\section*{Equivalent capacitance of a stacked spiral}

A coil made of $n$ spirals stacked above a ground plane stores electric energy in each gap between adjacent layers and in the gap between the lowest layer and ground. The voltage across these gaps changes from point to point along the winding, so their capacitances act at the terminals with weights that have to be calculated. We find the weights from the stored energy, prove that the resulting capacitance is the one in the terminal admittance, and evaluate it for a model coil in low-temperature co-fired ceramic. At each prompt marked ``Predict'', write down an answer before reading on.

\subsection*{Premises and conventions}

\begin{description}
\item[P1, winding.] There are $n$ planar spirals of the same shape, width and conductor length $\ell$ on a common axis, numbered from $i=1$ at the top to $i=n$ at the bottom. A mirror image counts as the same shape. The spirals are connected series-aiding: the current circulates about the axis in the same sense in every layer. Each via joins the end of one layer to the start of the next, directly below it, and has neither length nor capacitance.

\item[P2, terminals.] The free end of layer $1$ is driven at the voltage $V(t)$. The free end of layer $n$ is connected to the ground plane, whose potential is zero.

\item[P3, linear voltage drop.] The fields are quasi-static, so that each point of the winding has an instantaneous potential $v$. This potential falls linearly with conductor length, from $V$ at the driven end to zero at the grounded end.

\item[P4, capacitances.] For $i=1,\dots,n-1$, the total capacitance between layers $i$ and $i+1$ is $C_i$. The total capacitance between layer $n$ and ground is $C_n$. Each is spread uniformly along the conductor as independent, linear, lossless elementary capacitors that join facing points. The model has no capacitance between turns of the same layer, between non-adjacent layers, or between an upper layer and ground.

\item[P5, facing points.] Two points on adjacent layers face each other when they lie at the same fraction $x$ of the conductor length, measured from the outer ends of their spirals.
\end{description}

Let $W$ be the electric energy in all the elementary capacitors at an instant when the terminal voltage is $V$. The equivalent capacitance $C_{\mathrm{eq}}$ is defined as the single capacitance that would store this energy if it were connected between the driven end and ground:
\begin{equation}
W=\frac12\,C_{\mathrm{eq}}V^2 .
\label{eq:def}
\end{equation}
To find $W$ we need the voltage across each elementary capacitor, and for that we need to know which parts of the winding lie above one another.

\subsection*{Step 1: follow the current through the stack}

\paragraph{Predict.} The current enters layer $1$ at its outer end and runs clockwise towards the centre. Where does it enter layer $2$? Can layer $2$ be an unreflected copy of layer $1$?

\paragraph{Answer.} The via leaves layer $1$ at its inner end, so the current enters layer $2$ at the inner end and must run outwards. In an unreflected copy it would retrace the path of layer $1$ backwards and circulate anticlockwise, contrary to P1. Reflection reverses the sense of circulation once more. Layer $2$ is therefore the mirror image of layer $1$, and the current runs clockwise and outwards in it. Repeating the argument, the current runs inwards in odd layers and outwards in even layers.

In each layer let $s$ be the fraction of the length $\ell$ already travelled along the winding, with $s=0$ at the entry and $s=1$ at the exit. Then $x=s$ in odd layers and $x=1-s$ in even layers. If the coil is driven at the inner end of layer $1$ instead, the two assignments are exchanged. In both cases P5 gives the same pairing:
\begin{equation}
\text{point } s \text{ of layer } i
\quad\text{faces}\quad
\text{point } 1-s \text{ of layer } i+1 .
\label{eq:facing}
\end{equation}

\subsection*{Step 2: write down the potential}

\paragraph{Predict.} How much voltage does one layer drop, and what is the potential at the entry of layer $i$?

\paragraph{Answer.} The layers have equal lengths, so by P3 each drops $V/n$. The entry of layer $i$ comes after $i-1$ complete layers and is at the potential $V-(i-1)V/n$.

For a general point, let $\xi$ be the fraction of the whole length $n\ell$ that lies between it and the driven end. The point $s$ of layer $i$ is reached after a length $(i-1+s)\ell$, so
\begin{equation}
\xi=\frac{i-1+s}{n},\qquad v=V(1-\xi).
\label{eq:xi}
\end{equation}
Substituting the first relation into the second gives the potential along layer $i$:
\begin{equation}
v_i(s)=\frac{V}{n}\,(n-i+1-s).
\label{eq:v}
\end{equation}
This satisfies the terminal conditions $v_1(0)=V$ and $v_n(1)=0$. It is also continuous through each via, since $v_i(1)$ and $v_{i+1}(0)$ both equal $(n-i)V/n$.

\subsection*{Step 3: find the voltage across a gap}

\paragraph{Predict.} Each layer drops $V/n$. Is the voltage between two adjacent layers then $V/n$ at every point? Is it larger in the top gap than in a lower one?

\paragraph{Answer.} Both answers are no. By \eqref{eq:facing} the point $s$ of layer $i$ must be compared with the point $1-s$ of layer $i+1$. From \eqref{eq:v}, the potential of the latter is
\begin{equation}
v_{i+1}(1-s)=\frac{V}{n}\bigl[n-(i+1)+1-(1-s)\bigr]
=\frac{V}{n}\,(n-i-1+s).
\end{equation}
Subtracting it from $v_i(s)$ gives the gap voltage
\begin{equation}
\Delta v(s)=v_i(s)-v_{i+1}(1-s)=2\,(1-s)\,\frac{V}{n}.
\label{eq:dv}
\end{equation}
At $s=1$ the two layers are joined by the via, and the gap voltage is zero. At $s=0$ the facing points are separated by two complete layers of conductor, and the gap voltage is twice $V/n$. The index $i$ has cancelled, so every gap between layers carries the same voltage profile, whatever its height in the stack.

\subsection*{Step 4: add up the energy in one gap}

\paragraph{Predict.} The average of \eqref{eq:dv} over $s$ is $V/n$. Is the energy in the gap smaller than, equal to or larger than $\frac12 C_i(V/n)^2$?

\paragraph{Answer.} It is larger. By P4 an interval $ds$ carries the capacitance $C_i\,ds$, which stores the energy $\frac12 C_i\,\Delta v^2\,ds$. The elementary capacitors are independent, so their energies add:
\begin{equation}
W_i=\frac12\,C_i\int_0^1\Delta v(s)^2\,ds
=\frac12\,C_i\,\frac{4V^2}{n^2}\int_0^1(1-s)^2\,ds .
\end{equation}
The remaining integral is
\begin{equation}
\int_0^1(1-s)^2\,ds=\left[-\frac{(1-s)^3}{3}\right]_0^1=\frac13 ,
\label{eq:third}
\end{equation}
and therefore
\begin{equation}
W_i=\frac12\,\frac{4C_i}{3n^2}\,V^2,\qquad i=1,\dots,n-1 .
\label{eq:Wi}
\end{equation}
This is $4/3$ of the energy obtained from the average voltage. The mean of a square is the square of the mean plus the variance, and the variance of the profile \eqref{eq:dv} is $\frac13(V/n)^2$.

The same integral shows where the energy sits. Taken from $s=0$ to $s=1/2$, it gives $7/8$ of its full value. The half of the conductor farther from the via thus holds $7/8$ of the energy in the gap.

\subsection*{Step 5: treat the gap to ground}

\paragraph{Predict.} Does $C_n$ enter with the same weight as the other capacitances? Compare the largest voltages across the two kinds of gap.

\paragraph{Answer.} The lower electrode is now the ground plane, at zero potential under every point of the spiral. The gap voltage is the potential of layer $n$ itself, which by \eqref{eq:v} is
\begin{equation}
v_n(s)=\frac{V}{n}\,(1-s).
\label{eq:vn}
\end{equation}
This has the shape of \eqref{eq:dv} and half its size. Energy is quadratic in voltage, so the weight is one quarter as large. With \eqref{eq:third},
\begin{equation}
W_n=\frac12\,C_n\,\frac{V^2}{n^2}\int_0^1(1-s)^2\,ds
=\frac12\,\frac{C_n}{3n^2}\,V^2 .
\label{eq:Wn}
\end{equation}

\subsection*{Step 6: assemble the result}

\paragraph{Predict.} The gaps lie one above another. Do their capacitances combine through their reciprocals, as for capacitors in series?

\paragraph{Answer.} They do not. The series rule requires the intermediate electrodes to be isolated, so that all the capacitors carry the same charge. Here the intermediate electrodes are parts of the winding, and P3 fixes their potentials. We add the energies \eqref{eq:Wi} and \eqref{eq:Wn}, which by P4 make up the whole electric energy:
\begin{equation}
W=\sum_{i=1}^{n-1}W_i+W_n
=\frac12\,\frac{V^2}{3n^2}\left(4\sum_{i=1}^{n-1}C_i+C_n\right).
\end{equation}
Comparison with the definition \eqref{eq:def} gives, under P1 to P5,
\begin{equation}
\boxed{\;C_{\mathrm{eq}}=\frac{4\,(C_1+\dots+C_{n-1})+C_n}{3n^2}\;}
\label{eq:result}
\end{equation}
Each factor can be traced to its step. The $1/n^2$ is the square of the fraction of the terminal voltage that one layer drops. The $1/3$ is the mean square of a linear ramp from zero to one. The $4$ is the square of the $2$ in \eqref{eq:dv}, which arises because the potentials of adjacent layers move in opposite directions as one goes away from their via.

For $n=1$ the sum is empty and $C_{\mathrm{eq}}=C_1/3$, where $C_1$ is the capacitance to ground. For $n=2$ the result is $C_{\mathrm{eq}}=(C_1+C_2/4)/3$.

\subsection*{Step 7: connect the energy to the terminal current}

To find the terminal current we need a magnetic premise as well. Let $I(\xi,t)$ be the current along the winding, counted positive towards the grounded end, and let $\bar I=\int_0^1 I\,d\xi$ be its average.

\begin{description}
\item[P6, uniform magnetic coupling.] The conductor has no resistance, and any two elements $d\xi$ and $d\xi'$ have the same mutual inductance $L\,d\xi\,d\xi'$. The constant $L$ is then the inductance of the whole coil for a uniform current.
\end{description}

Under P6 an element $d\xi$ links the flux $L\bar I\,d\xi$. By Faraday's law the potential falls across it by $L\,(d\bar I/dt)\,d\xi$. This drop is the same for all elements of equal length, so P6 reproduces the linear profile of P3, with
\begin{equation}
V=L\,\frac{d\bar I}{dt}.
\label{eq:faraday}
\end{equation}

\paragraph{Predict.} Let $q(\xi,t)\,d\xi$ be the charge on an element of the winding. Is $C_{\mathrm{eq}}V$ the net charge $\int_0^1 q\,d\xi$, or does the charge need a weight?

\paragraph{Answer.} It needs a weight. Each capacitor between layers puts equal and opposite charges on the winding, so it drops out of the net charge. What remains is $C_n$ times the average of \eqref{eq:vn}, or $C_nV/(2n)$.

Weight each charge by its potential instead. An elementary capacitor $dC$ between the potentials $v_a$ and $v_b$ carries the charges $\pm(v_a-v_b)\,dC$. Its contribution to $\int_0^1 vq\,d\xi$ is $(v_a-v_b)^2\,dC$, which is twice its energy. This includes the capacitors to ground, for which $v_b=0$. The integral therefore equals twice the energy $W$, that is, $C_{\mathrm{eq}}V^2$. Inserting $v=V(1-\xi)$ and cancelling $V$ gives
\begin{equation}
\int_0^1(1-\xi)\,q\,d\xi=C_{\mathrm{eq}}V .
\label{eq:weighted}
\end{equation}
Conservation of charge on an element reads $\partial I/\partial\xi=-\partial q/\partial t$. Multiply this by $1-\xi$ and integrate over the winding. By \eqref{eq:weighted} the right side becomes $-C_{\mathrm{eq}}\,dV/dt$. Integration by parts turns the left side into
\begin{equation}
\int_0^1(1-\xi)\,\frac{\partial I}{\partial\xi}\,d\xi
=\bigl[(1-\xi)I\bigr]_0^1+\int_0^1 I\,d\xi
=\bar I-I(0,t).
\end{equation}
Equating the two sides gives the current entering the driven end:
\begin{equation}
I(0,t)=\bar I+C_{\mathrm{eq}}\,\frac{dV}{dt}.
\label{eq:current}
\end{equation}
For a time dependence $e^{j\omega t}$, with $j^2=-1$, equation \eqref{eq:faraday} gives $\bar I=V/(j\omega L)$. The terminal admittance $Y=I(0)/V$ and the self-resonant frequency $f_0$, at which $Y$ vanishes, follow:
\begin{equation}
Y=\frac{1}{j\omega L}+j\omega C_{\mathrm{eq}},\qquad
f_0=\frac{1}{2\pi\sqrt{LC_{\mathrm{eq}}}} .
\label{eq:Y}
\end{equation}
Under P6, the capacitance defined through energy is thus the capacitance in parallel with $L$ at the terminals.

\subsection*{Step 8: add layers}

Let all gaps between layers have the same capacitance $C$, and write $C_n=C_g$. Keep $C$, $C_g$, the shape of the spirals and the mutual inductance between elements of given length fixed as $n$ changes.

\paragraph{Predict.} Starting from two layers, does a further layer raise or lower $C_{\mathrm{eq}}$? What does it do to $f_0$?

\paragraph{Answer.} It lowers both. Equation \eqref{eq:result} becomes
\begin{equation}
C_{\mathrm{eq}}=\frac{4(n-1)\,C+C_g}{3n^2}.
\label{eq:equal}
\end{equation}
The term in $C_g$ falls as $1/n^2$. The term in $C$ falls because
\begin{equation}
\frac{n-1}{n^2}-\frac{n}{(n+1)^2}=\frac{n^2-n-1}{n^2(n+1)^2}>0
\qquad\text{for } n\ge2 .
\end{equation}
The inductance is a sum over all pairs of elements, so under P6 it grows as the square of the conductor length. If one layer has the inductance $L_1$, then $L=n^2L_1$ and
\begin{equation}
LC_{\mathrm{eq}}=\frac{L_1}{3}\,\bigl[4(n-1)\,C+C_g\bigr].
\end{equation}
This product increases with $n$, so by \eqref{eq:Y} the self-resonant frequency decreases.

\subsection*{Step 9: resolve the individual turns}

Premise P5 pairs points by their distance from the outer end, without regard to their angle about the axis. To find what this pairing contributes to the result, keep P1 to P4 and replace P5 by an explicit geometry. Each layer consists of $N$ concentric circular rings, all cut at the same angle and joined there by links of zero length. Two points face each other when they lie on the same ring at the same angle.

Consider one gap, and number the rings $k=1,\dots,N$ starting from the via that joins its two layers. Let $\lambda_k$ be the fraction of $\ell$ in ring $k$. Put $u_k=\lambda_1+\dots+\lambda_k$, so that $u_0=0$ and $u_N=1$.

\paragraph{Predict.} The current circulates in the same sense in two facing rings. How does the voltage between them change as you go once around?

\paragraph{Answer.} It stays constant, because both potentials fall at the same rate. Take the point at a fraction $\tau$ of a revolution from the cut, measured along the current. In the upper layer the conductor remaining before the via is the fraction $u_{k-1}+\lambda_k(1-\tau)$ of $\ell$. In the lower layer the conductor travelled since the via is the fraction $u_{k-1}+\lambda_k\tau$. Their sum is $u_{k-1}+u_k$, which is independent of $\tau$, and P3 gives
\begin{equation}
\Delta v_k=\frac{V}{n}\,(u_{k-1}+u_k).
\end{equation}
Ring $k$ carries the capacitance $\lambda_kC_i$, with $\lambda_k=u_k-u_{k-1}$. To sum the energies, use the identity
\begin{equation}
(b-a)(a+b)^2=\frac43\,(b^3-a^3)-\frac13\,(b-a)^3
\end{equation}
with $a=u_{k-1}$ and $b=u_k$. The differences of cubes telescope to $u_N^3-u_0^3=1$, leaving
\begin{equation}
W_i=\frac12\,C_i\sum_{k=1}^{N}\lambda_k\,\Delta v_k^2
=\frac12\,\frac{(4-\sigma)\,C_i}{3n^2}\,V^2,\qquad
\sigma=\sum_{k=1}^{N}\lambda_k^3 .
\end{equation}
The sum $\sigma$ does not depend on the order of the rings, so it is the same for inner and outer vias. Step 5 did not use P5, and $W_n$ is unchanged. With $S=C_1+\dots+C_{n-1}$, the equivalent capacitance of the ring geometry is
\begin{equation}
C_{\mathrm{ring}}=\frac{(4-\sigma)\,S+C_n}{3n^2}.
\label{eq:ring}
\end{equation}
The fractions $\lambda_k$ add to one, so $\sigma\le\lambda_{\max}^2$, where $\lambda_{\max}$ is the largest of them. Hence
\begin{equation}
0\le\frac{C_{\mathrm{eq}}-C_{\mathrm{ring}}}{C_{\mathrm{eq}}}
=\frac{\sigma S}{4S+C_n}\le\frac{\sigma}{4}\le\frac{\lambda_{\max}^2}{4}.
\label{eq:bound}
\end{equation}
Equation \eqref{eq:result} is therefore the limit of \eqref{eq:ring} for many turns per layer, each holding a vanishing share of the length. For a single turn per layer, $\sigma=1$ and the factor $4$ becomes $3$. Step 7 holds for any pairing of points, so \eqref{eq:Y} applies to the ring geometry with $C_{\mathrm{ring}}$ in place of $C_{\mathrm{eq}}$.

\subsection*{Numerical illustration: a four-layer coil in co-fired ceramic}

Take a model coil in low-temperature co-fired ceramic with $n=4$ layers. Each layer has three circular turns of centre-line radii $r_1=0.7$~mm, $r_2=1.0$~mm and $r_3=1.3$~mm, and the conductor width is $w=0.2$~mm. The ceramic between adjacent layers is $d=0.05$~mm thick, and that between the lowest layer and ground is $d_g=0.15$~mm thick. Treat the ceramic as a uniform, lossless dielectric with an assumed relative permittivity $\varepsilon_r=8$, and each gap as a parallel-plate capacitor without fringing fields.

One layer has the length $\ell=2\pi(r_1+r_2+r_3)=18.8$~mm and the area $A=w\ell=3.77$~mm$^2$. With the vacuum permittivity $\varepsilon_0$, the gap capacitances are
\begin{equation}
C=\frac{\varepsilon_r\varepsilon_0A}{d}=5.34\ \mathrm{pF},\qquad
C_g=\frac{\varepsilon_r\varepsilon_0A}{d_g}=1.78\ \mathrm{pF}.
\end{equation}

\paragraph{Predict.} The three gaps between layers and the gap to ground add up to $3C+C_g=17.8$~pF. Will the terminals see more or less than the capacitance $C$ of a single gap?

\paragraph{Answer.} They see less. Equation \eqref{eq:equal} with $n=4$ gives
\begin{equation}
C_{\mathrm{eq}}=\frac{4(n-1)\,C+C_g}{3n^2}
=1.37\ \mathrm{pF}.
\end{equation}
The gap to ground holds the fraction $C_g/[4(n-1)\,C+C_g]$ of the electric energy, which is $2.7\,\%$. The three gaps between layers share the rest equally.

To resolve the turns, note that the length fractions are the radii divided by their sum, which gives $\sigma=0.131$. Equation \eqref{eq:ring} then yields $C_{\mathrm{ring}}=1.33$~pF. This is $3.19\,\%$ below $C_{\mathrm{eq}}$, within the bound $\sigma/4=3.28\,\%$ of \eqref{eq:bound}.

The figure compares $C_{\mathrm{eq}}$ with $C_{\mathrm{ring}}$ for these three turns and for a single turn per layer ($\sigma=1$) as layers are added, with $C=5.34$~pF and $C_g=1.78$~pF held fixed. The curves are drawn through the whole values of $n$, and from two layers on each further layer lowers all three. Three turns already bring the capacitance close to the many-turn limit $C_{\mathrm{eq}}$, whereas a single turn leaves it nearly a quarter below.

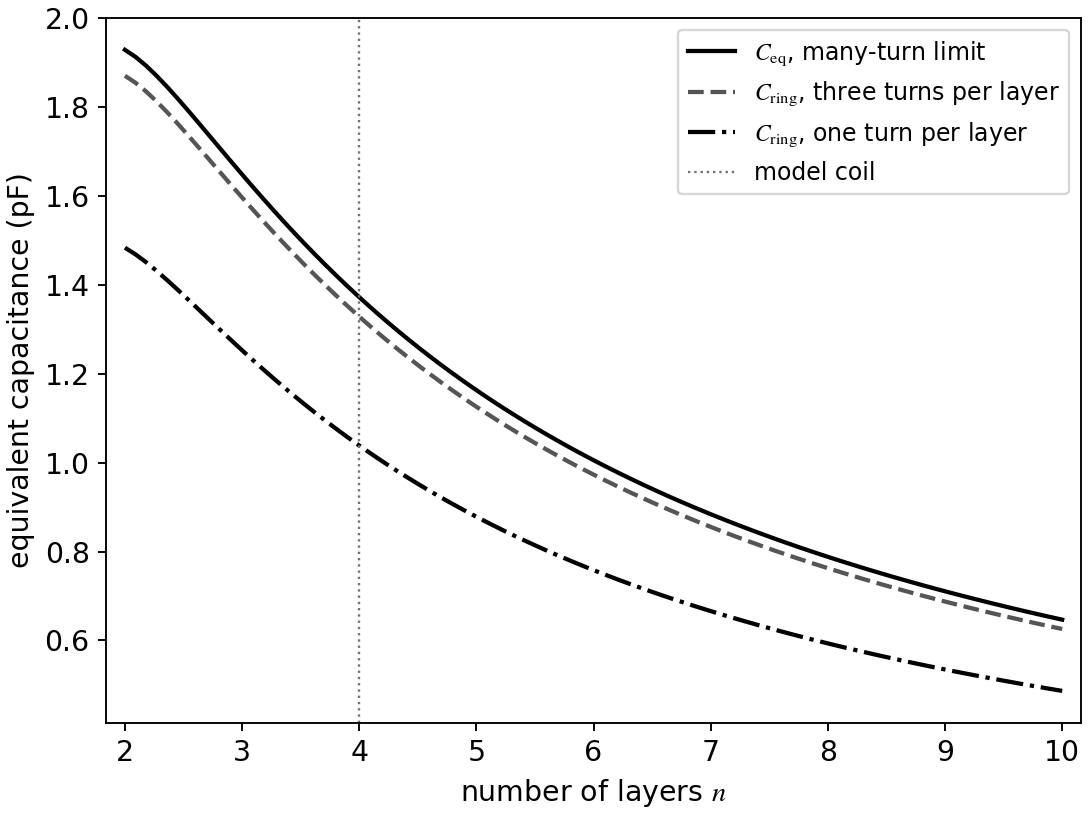

Finally, adopt P6 with an assumed inductance $L=100$~nH for the whole coil above its ground plane. By \eqref{eq:Y}, the self-resonant frequency of the model is $430$~MHz with $C_{\mathrm{eq}}$, and $437$~MHz with the turn-resolved capacitance $C_{\mathrm{ring}}$.